\section*{Setting and statement}

I want the spontaneous magnetic-dipole (M1) rate between the $J=3/2$ and $J=1/2$ levels of a $^2P$ term formed by one $p$ electron ($p^1$) or one $p$ hole ($p^5$) outside closed shells. The nucleus is fixed and spinless, the electrons occupy frozen orbitals of a central potential energy $U(r)$, and the atom radiates into empty space.

I use SI units, electron charge $-e$, $\mu_B=e\hbar/2m_e$ and $\bar\lambda=\hbar/m_ec$. Angular momenta are in units of $\hbar$, with Condon--Shortley phases. The label $a$ denotes the $p_{1/2}$ orbitals and $b$ the $p_{3/2}$ orbitals, with energies $W_b>W_a$. The interval is $\hbar\omega=W_b-W_a$, and $k=\omega/c=2\pi\sigma$ defines the wavenumber $\sigma$. I take $kr\ll1$ over the orbitals. The levels have equal parity and the triangle rule admits ranks 1 and 2, so the one-photon channels are M1 and electric quadrupole (E2).

The hole case reduces to the electron case. Let $d_i$ remove orbital $i$ from the full shell $|F\rangle$. For a one-electron operator $\hat f$ with matrix $f_{ij}$, anticommutation gives
\begin{equation}
\langle F|d_j^\dagger\,\hat f\,d_i|F\rangle=\delta_{ij}\,\mathrm{Tr}f-f_{ij}.
\label{hole}
\end{equation}
The order of the energies is therefore inverted, while off-diagonal elements keep their moduli. The upper level has weight $g_u=2J_u+1=4$ for $p^1$ and $g_u=2$ for $p^5$, and both configurations have the same line strength
\begin{equation}
\mathcal S=\sum_{m,m'}|\langle a\,m'|\boldsymbol\mu|b\,m\rangle|^2 ,
\label{strength}
\end{equation}
where $\boldsymbol\mu$ is the magnetic moment. I shall show twice that, to leading order in $1/c$,
\begin{equation}
\mathcal S=\tfrac43\mu_B^2,\qquad
A_{\rm M1}=K\sigma^3\,\frac{\mathcal S/\mu_B^2}{g_u},\qquad
K=\frac{8\pi^2\mu_0\mu_B^2}{3\hbar}.
\label{result}
\end{equation}
The constant is $K=2.697 \times 10^{-11}$ cm$^3$\,s$^{-1}$. With $\sigma$ in cm$^{-1}$, the rate in s$^{-1}$ is $8.99 \times 10^{-12}\,\sigma^3$ for $p^1$ and $1.80 \times 10^{-11}\,\sigma^3$ for $p^5$.

\section*{First route: golden rule and a sum rule}

I work in the six-dimensional space of $L=1$, $S=1/2$, with one radial function for all six states. The spin--orbit operator is $\zeta\,\mathbf L\cdot\mathbf S$ with $\zeta>0$. Since $\mathbf L\cdot\mathbf S=\tfrac12[J(J+1)-L(L+1)-S(S+1)]$, the product $\mathbf L\cdot\mathbf S$ equals $-1$ in level $a$ and $1/2$ in level $b$, and $\hbar\omega=3\zeta/2$. The M1 coupling is $-\boldsymbol\mu\cdot\mathbf B$, with the field taken at the nucleus and
\begin{equation}
\boldsymbol\mu=-\mu_B(\mathbf L+2\mathbf S)=-\mu_B(\mathbf J+\mathbf S).
\label{moment}
\end{equation}

I quantise the field in a volume $V$. For a mode with direction $\hat{\mathbf k}$ and polarisation $\boldsymbol\epsilon$, the element of $\mathbf B$ between the vacuum and the one-photon state has modulus $(\tfrac12\mu_0\hbar\omega/V)^{1/2}$ and points along $\hat{\mathbf k}\times\boldsymbol\epsilon$. Each polarisation has $V\omega^2/(2\pi c)^3$ modes per unit angular frequency and solid angle. The two vectors $\hat{\mathbf k}\times\boldsymbol\epsilon$ span the plane normal to $\hat{\mathbf k}$, so the golden rule for a pair of sublevels $i\to f$ reads
\begin{equation}
\Gamma_{fi}=\frac{2\pi}{\hbar^2}\,\frac{V\omega^2}{(2\pi c)^3}\,\frac12\,\frac{\mu_0\hbar\omega}{V}
\int\left(|\boldsymbol\mu_{fi}|^2-|\hat{\mathbf k}\cdot\boldsymbol\mu_{fi}|^2\right)d\Omega .
\end{equation}
The angular average of $\hat k_p\hat k_q$ is $\delta_{pq}/3$, which makes the integral $(8\pi/3)|\boldsymbol\mu_{fi}|^2$. Hence
\begin{equation}
\Gamma_{fi}=\frac{\mu_0k^3}{3\pi\hbar}\,|\boldsymbol\mu_{fi}|^2 .
\label{golden}
\end{equation}
By rotational invariance every upper sublevel has the same total rate. I can thus sum over both sets of sublevels and divide by $g_u$:
\begin{equation}
A_{\rm M1}=\frac{\mu_0k^3}{3\pi\hbar}\,\frac{\mathcal S}{g_u}.
\label{rate}
\end{equation}

The line strength follows without wavefunctions. Let $\Pi_a$ and $\Pi_b$ project on the two levels, with $\Pi_a+\Pi_b=1$. The operator $\mathbf J$ commutes with both and cannot connect the levels, so the transition is carried by the term $\mathbf S$ in \eqref{moment}. Eliminating $\Pi_b$, I get
\begin{equation}
\frac{\mathcal S}{\mu_B^2}=\sum_p\mathrm{Tr}(\Pi_aS_p\Pi_bS_p)
=\mathrm{Tr}(\Pi_a\mathbf S^2)-\sum_p\mathrm{Tr}(\Pi_aS_p\Pi_aS_p),
\label{sumrule}
\end{equation}
where $p$ runs over $x,y,z$. The first term is $S(S+1)\,\mathrm{Tr}\,\Pi_a=3/2$. For the second I use the projection theorem: within a level, $\mathbf S$ acts as $\gamma_J\mathbf J$, with
\begin{equation}
\gamma_J=\frac{\langle\mathbf S\cdot\mathbf J\rangle}{J(J+1)}
=\frac{3/4+\langle\mathbf L\cdot\mathbf S\rangle}{J(J+1)},\qquad
\gamma_{1/2}=-\tfrac13,\quad\gamma_{3/2}=\tfrac13 .
\end{equation}
The second term is then $\gamma_J^2J(J+1)\,\mathrm{Tr}\,\Pi_a=1/6$ for $J=1/2$, and
\begin{equation}
\mathcal S=\left(\tfrac32-\tfrac16\right)\mu_B^2=\tfrac43\mu_B^2 .
\end{equation}
Eliminating $\Pi_a$ instead gives $3-5/3$, the same number. Inserting this strength and $k=2\pi\sigma$ in \eqref{rate} yields \eqref{result}.

\section*{Second route: Dirac current and radiated power}

Here I use neither the operator \eqref{moment} nor a quantised field. I compute the transition current of two Dirac orbitals and let it radiate according to Maxwell's equations.

Let $\boldsymbol\tau$ be the Pauli matrices, $\mathbf n=\mathbf r/r$ and $\tau_n=\boldsymbol\tau\cdot\mathbf n$. In the standard representation the Dirac matrices $\boldsymbol\alpha$ have $\boldsymbol\tau$ in their off-diagonal blocks, and a bound orbital is
\begin{equation}
\psi=\frac1r\begin{pmatrix}P\,\chi\\-iQ\,\tau_n\chi\end{pmatrix},\qquad
\int_0^\infty(P^2+Q^2)\,dr=1 .
\end{equation}
Here $\chi$ is a normalised spin-angular function with Dirac quantum number $\kappa_a=1$ or $\kappa_b=-2$. With $W$ measured from the rest energy, the real radial functions obey
\begin{equation}
\begin{aligned}
\hbar c\,(P'+\kappa P/r)&=(2m_ec^2+W-U)\,Q,\\
\hbar c\,(Q'-\kappa Q/r)&=-(W-U)\,P .
\end{aligned}
\label{radial}
\end{equation}

The transition current is $\mathbf j=-ec\,\psi_a^\dagger\boldsymbol\alpha\psi_b$, and its magnetic moment is $\boldsymbol\mu_{ab}=\frac12\int\mathbf r\times\mathbf j\,d^3r$. Writing $\boldsymbol\tau_\perp=\boldsymbol\tau-\mathbf n\tau_n$, I find from the Pauli algebra
\begin{equation}
\tau_n(\mathbf n\times\boldsymbol\tau)=i\boldsymbol\tau_\perp,\qquad
(\mathbf n\times\boldsymbol\tau)\tau_n=-i\boldsymbol\tau_\perp .
\end{equation}
The two cross terms between upper and lower components then add:
\begin{equation}
r^2\psi_a^\dagger(\mathbf n\times\boldsymbol\alpha)\psi_b
=-(P_aQ_b+Q_aP_b)\,\chi_a^\dagger\boldsymbol\tau_\perp\chi_b .
\end{equation}
Because $ec\bar\lambda/2=\mu_B$, the moment factorises as
\begin{equation}
\boldsymbol\mu_{ab}=-\mu_B\,\eta\int\chi_a^\dagger\boldsymbol\tau_\perp\chi_b\,d\Omega,\qquad
\eta=-\frac1{\bar\lambda}\int_0^\infty r\,(P_aQ_b+Q_aP_b)\,dr .
\label{eta}
\end{equation}

For the angular factor I take $m=m'=1/2$, where
\begin{equation}
\chi_a=-\frac1{\sqrt{4\pi}}\begin{pmatrix}\cos\theta\\ \sin\theta\,e^{i\phi}\end{pmatrix},\qquad
\chi_b=\frac1{\sqrt{8\pi}}\begin{pmatrix}2\cos\theta\\ -\sin\theta\,e^{i\phi}\end{pmatrix}.
\label{spinors}
\end{equation}
The $x$ and $y$ components vanish on integration over $\phi$. The $z$ component is
\begin{equation}
\chi_a^\dagger(\tau_z-\cos\theta\,\tau_n)\chi_b
=-\frac{(1+\cos^2\theta)-2\cos^2\theta}{4\sqrt2\,\pi}
=-\frac{\sin^2\theta}{4\sqrt2\,\pi}.
\end{equation}
Its integral over the sphere is $-\sqrt2/3$, so
\begin{equation}
\mu_z=\frac{\sqrt2}{3}\,\eta\,\mu_B .
\label{muz}
\end{equation}

For the radial factor I differentiate $P_aP_b+Q_aQ_b$ and use \eqref{radial} with $\kappa_a+\kappa_b=-1$. The potential cancels:
\begin{equation}
\begin{aligned}
(P_aP_b+Q_aQ_b)'={}&\frac{P_aP_b-Q_aQ_b}{r}+\frac2{\bar\lambda}(P_aQ_b+Q_aP_b)\\
&+k\,(P_aQ_b-Q_aP_b).
\end{aligned}
\end{equation}
I multiply by $r$ and integrate the left side by parts. The boundary terms vanish for bound orbitals, the integrals of $Q_aQ_b$ cancel between the two sides, and there remains
\begin{equation}
\eta=\int_0^\infty P_aP_b\,dr+\frac k2\int_0^\infty r\,(P_aQ_b-Q_aP_b)\,dr .
\label{overlap}
\end{equation}
To leading order in $1/c$, the first of equations \eqref{radial} gives $Q=(\bar\lambda/2)(P'+\kappa P/r)$, which tends to zero. The second becomes the radial Schr\"odinger equation with centrifugal coefficient $\kappa(\kappa+1)$, which is the same for both orbitals. Taken with the same sign, $P_a$ and $P_b$ tend to one normalised function, and $\eta\to1$.

To obtain a rate I adopt the correspondence rule: the transition radiates like the real current $\mathbf j\,e^{-i\omega t}+\text{c.c.}$, and the rate is the mean power divided by $\hbar\omega$. The moment \eqref{muz} then oscillates with amplitude $2\mu_z$. Its far magnetic field has amplitude $B_0=\mu_0k^2(2\mu_z)\sin\theta/4\pi r$, and the mean Poynting flux is $cB_0^2/2\mu_0$. Therefore
\begin{equation}
\Gamma_0=\frac1{\hbar\omega}\int\frac{cB_0^2}{2\mu_0}\,r^2\,d\Omega
=\frac{\mu_0k^3\mu_z^2}{3\pi\hbar}
=\frac{2\mu_0k^3\mu_B^2\eta^2}{27\pi\hbar}.
\label{poynting}
\end{equation}
Reflection in a plane containing the $z$ axis shows that $m=m'=-1/2$ has the same rate, and these two pairs exhaust the $z$ component. Orthogonal components of a dipole add in the total power, and by isotropy $x$, $y$ and $z$ contribute equally once all sublevels are summed. Thus $g_uA_{\rm M1}=6\Gamma_0$ and $\mathcal S=6\mu_z^2$:
\begin{equation}
\mathcal S=\tfrac43\eta^2\mu_B^2,\qquad
A_{\rm M1}=\frac{4\mu_0k^3\mu_B^2\eta^2}{9\pi\hbar\,g_u}
=\frac{4\,\alpha c\,k^3\bar\lambda^2\eta^2}{9\,g_u}.
\label{dirac}
\end{equation}
The last form uses $\mu_0\mu_B^2=\pi\alpha\hbar c\bar\lambda^2$, with $\alpha$ the fine-structure constant. At $\eta=1$ this is \eqref{result} again.

\section*{What each route assumes}

Both routes rest on a fixed spinless nucleus, one electron or hole in frozen central-field orbitals, emission into empty space and $kr\ll1$. Both pass from $p^1$ to $p^5$ through \eqref{hole}, and both accept $\sigma$ as an input.

The first route assumes a pure $^2P$ term with a common radial function, which is what allows $\Pi_a+\Pi_b=1$ in \eqref{sumrule}. It treats the coupling to the quantised field in first order, with $A_{\rm M1}\ll\omega$. It also takes the spin $g$ factor as a premise. For a general value $g_s$ the moment is $-\mu_B[\mathbf J+(g_s-1)\mathbf S]$, and the strength becomes $\frac43(g_s-1)^2\mu_B^2$.

The second route assumes the Dirac equation without an anomalous moment, and the same local $U(r)$ for both orbitals, which I needed for the cancellation leading to \eqref{overlap}. It takes the correspondence rule as a premise. It allows different radial functions for $a$ and $b$, and the expansion in $1/c$ enters at the step $\eta\to1$. Without that step, the $n=2$ Dirac--Coulomb orbitals of a point nucleus with $Z=81$ give $\eta=0.9633$ by quadrature of \eqref{eta}. The two terms of \eqref{overlap} are $0.9664$ and $-0.0031$. For this one-electron ion, \eqref{dirac} is $0.928$ times \eqref{result} at the same $\sigma$.

Each route derives a premise of the other. The golden-rule result \eqref{golden} coincides with \eqref{poynting}, which establishes the correspondence rule for this transition. Conversely, the spinors \eqref{spinors} give $\langle a|S_z|b\rangle=-\sqrt2/3$, so the first route has $\mu_z=(g_s-1)\sqrt2\,\mu_B/3$. Comparison with \eqref{muz} at $\eta=1$ fixes $g_s=2$.

\section*{Scaling along a sequence}

I model an isoelectronic sequence by $U=-Z\alpha\hbar c/r$, with effective charge $Z$, fixed principal quantum number $n$ and $Z\alpha\ll1$. For a hydrogenic $p$ orbital $\langle r^{-3}\rangle=Z^3/3n^3a_0^3$, where $a_0=\bar\lambda/\alpha$. Then
\begin{equation}
\zeta=\frac{\bar\lambda^2}{2}\left\langle\frac{U'}{r}\right\rangle=\frac{(Z\alpha)^4m_ec^2}{6n^3},\qquad
\hbar\omega=\frac{(Z\alpha)^4m_ec^2}{4n^3}.
\end{equation}
The leading-order strength is independent of $Z$, so the whole dependence comes from $k^3$:
\begin{equation}
A_{\rm M1}(p^1)=\frac{\alpha}{9}\left[\frac{(Z\alpha)^4}{4n^3}\right]^3\frac{m_ec^2}{\hbar}\propto Z^{12}.
\end{equation}
The $p^5$ rate in the same potential is twice this.

\section*{Competition with E2}

Different multipoles add in the rate integrated over directions. The standard long-wavelength rate for the charge quadrupole is
\begin{equation}
A_{\rm E2}=\frac{\alpha c\,k^5}{15\,g_u}\sum_{m,m',q}|\langle a\,m'|r^2C^{(2)}_q|b\,m\rangle|^2 ,
\end{equation}
with the spherical tensor normalised by $C^{(2)}_0=(3\cos^2\theta-1)/2$. Since $\tau_n^2=1$, upper and lower components share one angular factor, and the radial factor is $R_2=\int_0^\infty r^2(P_aP_b+Q_aQ_b)\,dr$. From \eqref{spinors}, $\chi_a^\dagger\chi_b=-C^{(2)}_0/(2\sqrt2\,\pi)$, so the element with $q=0$ and $m=m'=1/2$ is $-\sqrt2R_2/5$. Two values of $m$ and five equally contributing values of $q$ make the sum $4R_2^2/5$. With \eqref{dirac},
\begin{equation}
A_{\rm E2}=\frac45\,\frac{\alpha c\,k^5R_2^2}{15\,g_u},\qquad
\frac{A_{\rm E2}}{A_{\rm M1}}=\frac3{25}\left(\frac{kR_2}{\eta\bar\lambda}\right)^2 .
\label{ratio}
\end{equation}
The ratio is independent of $g_u$. Along the Coulomb sequence $k\propto Z^4$ and $R_2\propto Z^{-2}$, so it grows as $Z^4$.

For a thallium-like model of the $6p_{3/2}\to6p_{1/2}$ line I assume $\sigma=8000$ cm$^{-1}$ and $R_2=15\,a_0^2$, and I set $\eta=1$. The results belong to this model. With $g_u=4$ they are $A_{\rm M1}=4.60$ s$^{-1}$ and $A_{\rm E2}=0.165$ s$^{-1}$. The quadrupole carries $3.5$ per cent of the decays, and the radiative lifetime is $0.210$ s. At this $R_2$, equation \eqref{ratio} makes the two rates equal at $\sigma=5\bar\lambda/(2\sqrt3\,\pi R_2)=4.22 \times 10^{4}$ cm$^{-1}$.

For a $p^5$ model of a free halogen atom in an etch plasma I assume $\sigma=4000$ cm$^{-1}$ and $R_2=5\,a_0^2$, again with $\eta=1$. Now $g_u=2$, which gives $A_{\rm M1}=1.15$ s$^{-1}$ and $A_{\rm E2}/A_{\rm M1}=0.0010$. M1 is the faster channel in both models, and the larger product $kR_2$ gives the thallium-like model the larger quadrupole share.

The M1 rate, growing as $\sigma^3$, is compared in the figure with the E2 rate, growing as $\sigma^5$, at $\eta=1$ and with $R_2$ held at $15\,a_0^2$ for the thallium-like model and $5\,a_0^2$ for the halogen model. The two channels cross at $4.22 \times 10^{4}$ cm$^{-1}$ in the first model and at $1.27 \times 10^{5}$ cm$^{-1}$ in the second. The assumed intervals, $8000$ and $4000$ cm$^{-1}$, lie well below these crossings, where M1 dominates.

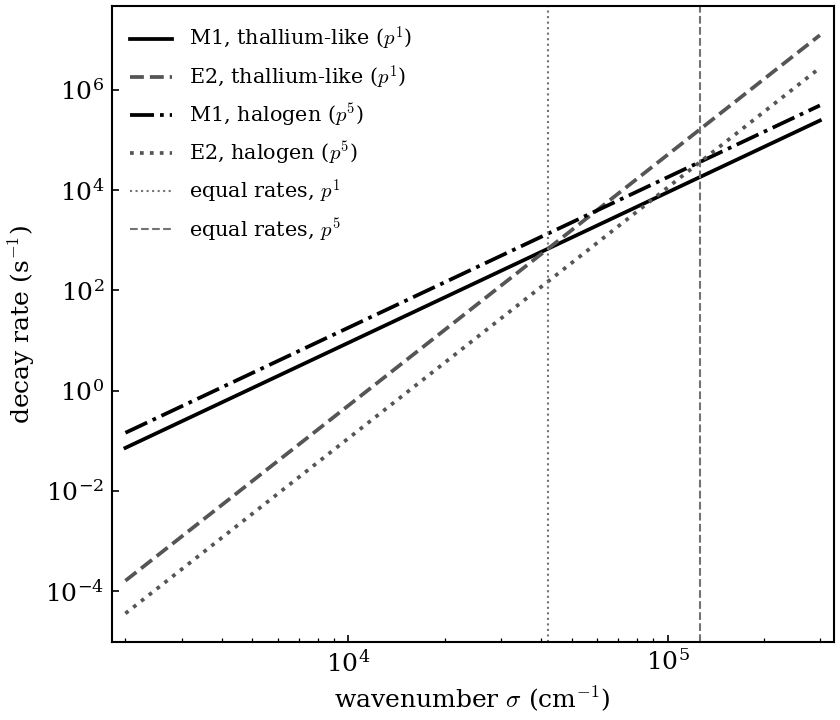

